\section*{Series resistance and the Gummel-symmetry defect of an absolute-value velocity model}

\subsection*{Statement}

A transistor is driven antisymmetrically when its drain terminal is at $V_x$ and its source terminal at $-V_x$, with the gate at a fixed voltage. Let $I$ be the current entering the drain, $L$ the channel length, $E_c$ the critical field and $V_c=E_cL$. If the terminal voltages reach the channel ends without loss, the absolute-value velocity model reads
\begin{equation}
I=\frac{G\,V}{1+|V|/V_c},\qquad V=2V_x ,
\end{equation}
where $G$ is a smooth, even function of $V_x$ with $G_0=G(0)>0$. Its second derivative jumps at $V_x=0$. With $\Delta$ denoting the right-hand limit minus the left-hand limit,
\begin{equation}
\Delta\frac{d^2I}{dV_x^2}=-J_0,\qquad J_0=\frac{16\,G_0}{E_cL}.
\end{equation}

The assumption examined here is the lossless connection. Let a constant resistance $R$ lie between each terminal and its channel end. The magnitude of the jump becomes
\begin{equation}
J_R=\frac{J_0}{(1+z)^3},\qquad z=2G_0R,
\end{equation}
and its first correction is
\begin{equation}
J_R=J_0\left(1-6G_0R+\dots\right).
\end{equation}
Replacing the denominator by $\sqrt{1+(V/V_c)^2}$ removes the jump, with or without the resistances.

For the model fin specified below, with a length of 1~$\mu$m, the first correction is $-$23.8~\% of the jump, and the full expression gives $-$20.4~\%.

\subsection*{Premises}

The current is static, and no current flows through the gate or the body. The voltages at the channel ends are $u$ at the drain side and $-u$ at the source side, so that
\begin{equation}
u=V_x-RI .
\end{equation}
The channel responds to $u$, not to $V_x$. Its current is therefore $I=F(u)$ with
\begin{equation}
F(u)=\frac{2G(u)\,u}{1+2|u|/V_c}.
\end{equation}
Equal resistances keep the channel ends antisymmetric, which is why $G$ remains an even function of its argument.

\subsection*{Proof without resistance}

For $R=0$ one has $u=V_x$. On the side $u\ge 0$ the function $F$ coincides with the smooth function $F_+(u)=2G(u)u/(1+2u/V_c)$. On the side $u\le 0$ it coincides with $F_-(u)=2G(u)u/(1-2u/V_c)$. Evenness gives $G'(0)=0$, and hence
\begin{equation}
F_\pm(u)=2G_0u\mp\frac{4G_0}{V_c}u^2+O(u^3).
\end{equation}
Both branches have the slope $2G_0$ at the origin, while their second derivatives there are
\begin{equation}
F_\pm''(0)=\mp\frac{8G_0}{V_c}.
\end{equation}
The difference is $-16G_0/V_c$, which is the stated jump.

The lossless connection enters at one place: the identification $u=V_x$. It lets a derivative with respect to the channel voltage stand for a derivative with respect to the terminal voltage.

\subsection*{Proof with resistance}

The terminal voltage is now $V_x=u+RF(u)$. Since $F'(0)=2G_0>0$, this relation is increasing near the origin, so $u$ and $V_x$ have the same sign and each branch can be inverted. The first derivative is
\begin{equation}
\frac{dI}{dV_x}=\frac{F'(u)}{1+RF'(u)} .
\end{equation}
Differentiating once more with respect to $u$ and dividing by $dV_x/du=1+RF'(u)$ gives
\begin{equation}
\frac{d^2I}{dV_x^2}
=\frac{F''(1+RF')-RF'F''}{(1+RF')^3}
=\frac{F''(u)}{\left[1+RF'(u)\right]^3}.
\end{equation}
At the origin $RF'(0)=2G_0R=z$ on both sides, and $F''$ takes the two values found above. The jump is therefore $-16G_0/[V_c(1+z)^3]$.

The three powers of $1+z$ can be traced in the expansion for $V_x>0$. Inserting $u=V_x-RI$ in the linear term of $F_+$ gives
\begin{equation}
(1+z)\,I=2G_0V_x-\frac{4G_0}{V_c}u^2+O(u^3),\qquad
u=\frac{V_x}{1+z}+O(V_x^2).
\end{equation}
Two powers come from the square of the reduced channel voltage. The third comes from feedback: a smaller current also causes a smaller voltage drop in the resistances.

\subsection*{The first correction and its remainder}

Taylor's theorem for $(1+z)^{-3}$ gives, for some $\xi$ between 0 and $z$,
\begin{equation}
\frac{J_R}{J_0}=1-3z+\frac{6z^2}{(1+\xi)^5}.
\end{equation}
The first correction is $-3z=-6G_0R$. It overstates the reduction, by less than $6z^2$ for $z>0$.

\subsection*{Closed form for constant conductance}

When $G=G_0$ does not depend on $u$, the terminal current can be written out. For $V_x\ge 0$, put $y=2V_x/V_c$. Substituting $u=V_x-RI$ in $I=F_+(u)$ and clearing the denominator gives
\begin{equation}
\frac{2R}{V_c}I^2-(1+z+y)\,I+2G_0V_x=0 .
\end{equation}
The root that vanishes at $V_x=0$ is
\begin{equation}
I=\frac{V_c}{4R}\left[1+z+y-\sqrt{(1+z-y)^2+4y}\,\right].
\end{equation}
Its second derivative at $V_x=0$ is $-8G_0/[V_c(1+z)^3]$. The current is odd in $V_x$, so the left-hand value has the opposite sign, and the jump again has magnitude $J_R$.

\subsection*{The smooth denominator}

With the square-root denominator the channel current is
\begin{equation}
F_s(u)=\frac{2G(u)\,u}{\sqrt{1+(2u/V_c)^2}} .
\end{equation}
This function is smooth and odd, so $F_s''(0)=0$. Its slope at the origin is $2G_0$, so $V_x=u+RF_s(u)$ has a smooth, odd inverse near zero. The terminal current is then smooth and odd as well, and its second derivative passes continuously through zero. The resistances weaken the jump of the absolute-value model but do not remove it at any finite $R$; the smooth denominator removes it.

\subsection*{A model fin with a length of 1 $\mu$m}

Let $\phi(s)$ be the electron quasi-Fermi potential, expressed as a voltage, at position $s$ along the channel, and let $V_{ov}$ be the gate overdrive at $\phi=0$. The mobile charge per gated area has magnitude $C(V_{ov}-\phi)$, with $|\phi|<V_{ov}$. For mobility $\mu$ and gated perimeter $P$ the current is
\begin{equation}
I=\mu CP\,(V_{ov}-\phi)\,\frac{\phi'}{1+|\phi'|/E_c},\qquad \phi'=\frac{d\phi}{ds}.
\end{equation}
The sign of $\phi'$ is that of $I$ throughout the channel, so the integral of $|\phi'|$ is $|V|$, where $V$ is the voltage between the channel ends. Multiplying by the denominator and integrating from $-u$ to $u$ gives
\begin{equation}
I\left(L+\frac{|V|}{E_c}\right)=\mu CP\,V_{ov}V,\qquad V=2u .
\end{equation}
This is the absolute-value model with constant conductance
\begin{equation}
G_0=\frac{\kappa}{L},\qquad \kappa=\mu CP\,V_{ov}.
\end{equation}

The following parameters are assumed: fin height 40~nm and width 8~nm, gated on both sides and the top, so that $P$ is 88~nm; $C$ = 3~$\mu$F/cm$^2$; $\mu$ = 300~cm$^2$/(V\,s); $E_c$ = 3~V/$\mu$m; $V_{ov}$ = 0.5~V; and $R$ = 1000~$\Omega$ at each end. They give $G_0$ = 39.6~$\mu$A/V, $V_c$ = 3~V and $z$ = 0.0792.

The lossless jump is 211~$\mu$A/V$^2$. The first correction lowers it by 50.2~$\mu$A/V$^2$; the full expression leaves 168~$\mu$A/V$^2$. The table compares this fin with one of length 100~nm that has the same remaining parameters.

\begin{center}
\begin{tabular}{lcccc}
$L$ & $J_0$ ($\mu$A/V$^2$) & $J_R$ ($\mu$A/V$^2$) & $3z$ (\%) & full reduction (\%)\\
\hline
1 $\mu$m & 211 & 168 & 23.8 & 20.4\\
100 nm & 21120 & 3670 & 238 & 82.6
\end{tabular}
\end{center}

The longer fin has the weaker defect with and without resistance. In the shorter fin the first correction exceeds the whole lossless jump, so the cubed expression has to be used there.

The defect of the longer fin is also weak in the current itself. At $V_x$ = 20~mV and $R=0$, the velocity denominator takes 1.32~\% from the linear current $2G_0V_x$. The resistances alone, with $V_c\to\infty$, take the fraction $z/(1+z)$, which is 7.34~\%. The larger of these two losses is linear in the voltage and produces no jump of its own; it acts on the jump through the factor $(1+z)^{-3}$.

\subsection*{Consequence for the length dependence}

With $\kappa$, $E_c$ and $R$ held fixed, the lossless jump grows as $1/L^2$ when the channel is shortened. With resistance,
\begin{equation}
J_R(L)=\frac{16\,\kappa L}{E_c\,(L+2\kappa R)^3},\qquad
\frac{dJ_R}{dL}=\frac{32\,\kappa\,(\kappa R-L)}{E_c\,(L+2\kappa R)^4}.
\end{equation}
The jump is therefore largest at $L=\kappa R$, where it equals $16/(27E_c\kappa R^2)$. For the assumed parameters this length is 39.6~nm.

With resistance the jump rises to a maximum at the marked length $L=\kappa R$ and falls again in shorter channels, whereas the lossless jump keeps growing; towards long channels the two curves approach each other. Plotted are $J_0$ and $J_R$ against $L$ on logarithmic axes, with $R$ = 1000~$\Omega$ at each end, $E_c$ = 3~V/$\mu$m and the other assumed parameters of the model fin held fixed.

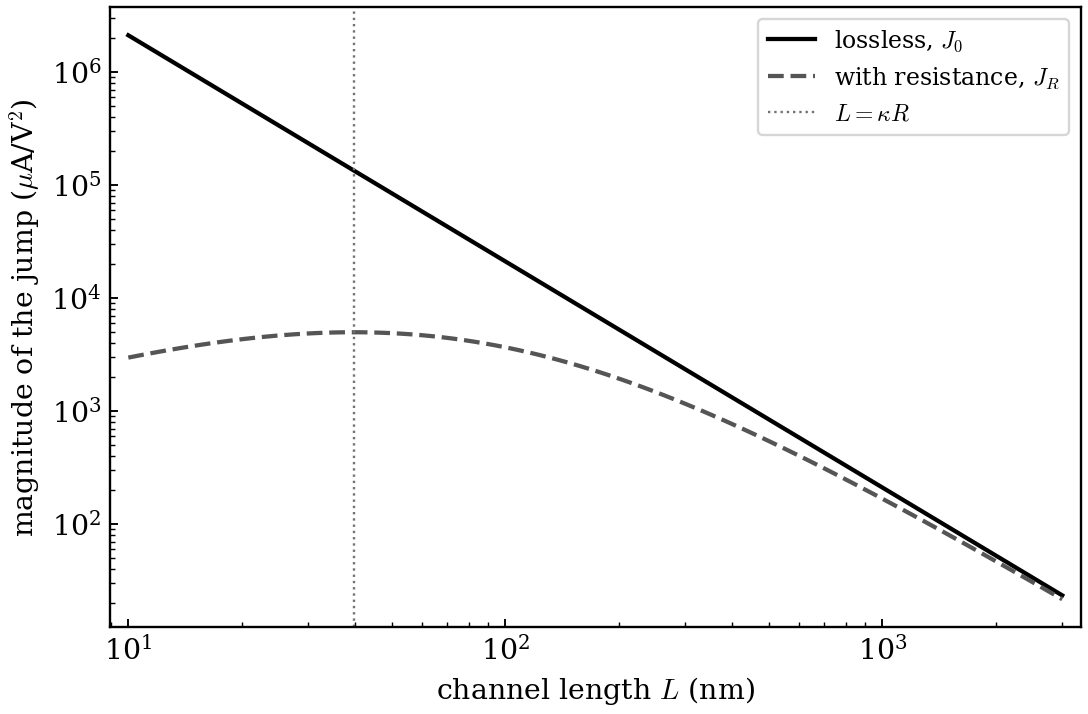

\subsection*{Unequal resistances}

Let the resistances be $R_s$ at the source and $R_d$ at the drain, in the same fin model. The mean of the two channel-end voltages is then $I(R_s-R_d)/2$ instead of zero. It reduces the mean overdrive by this amount, and the channel current obeys
\begin{equation}
I=\frac{G_0V}{1+|V|/V_c+bV},\qquad b=\frac{\mu CP}{2L}(R_s-R_d).
\end{equation}
The one-sided second derivatives with respect to $V$ at zero are $-2G_0(b\pm 1/V_c)$. The part containing $b$ is the same on both sides and cancels in the jump. Since $2V_x=V+(R_s+R_d)I$, the inversion used above gives
\begin{equation}
\Delta\frac{d^2I}{dV_x^2}=-\frac{16\,G_0}{V_c\left[1+G_0(R_s+R_d)\right]^3}.
\end{equation}
The jump thus depends on the sum of the resistances and not on how the sum is divided between source and drain.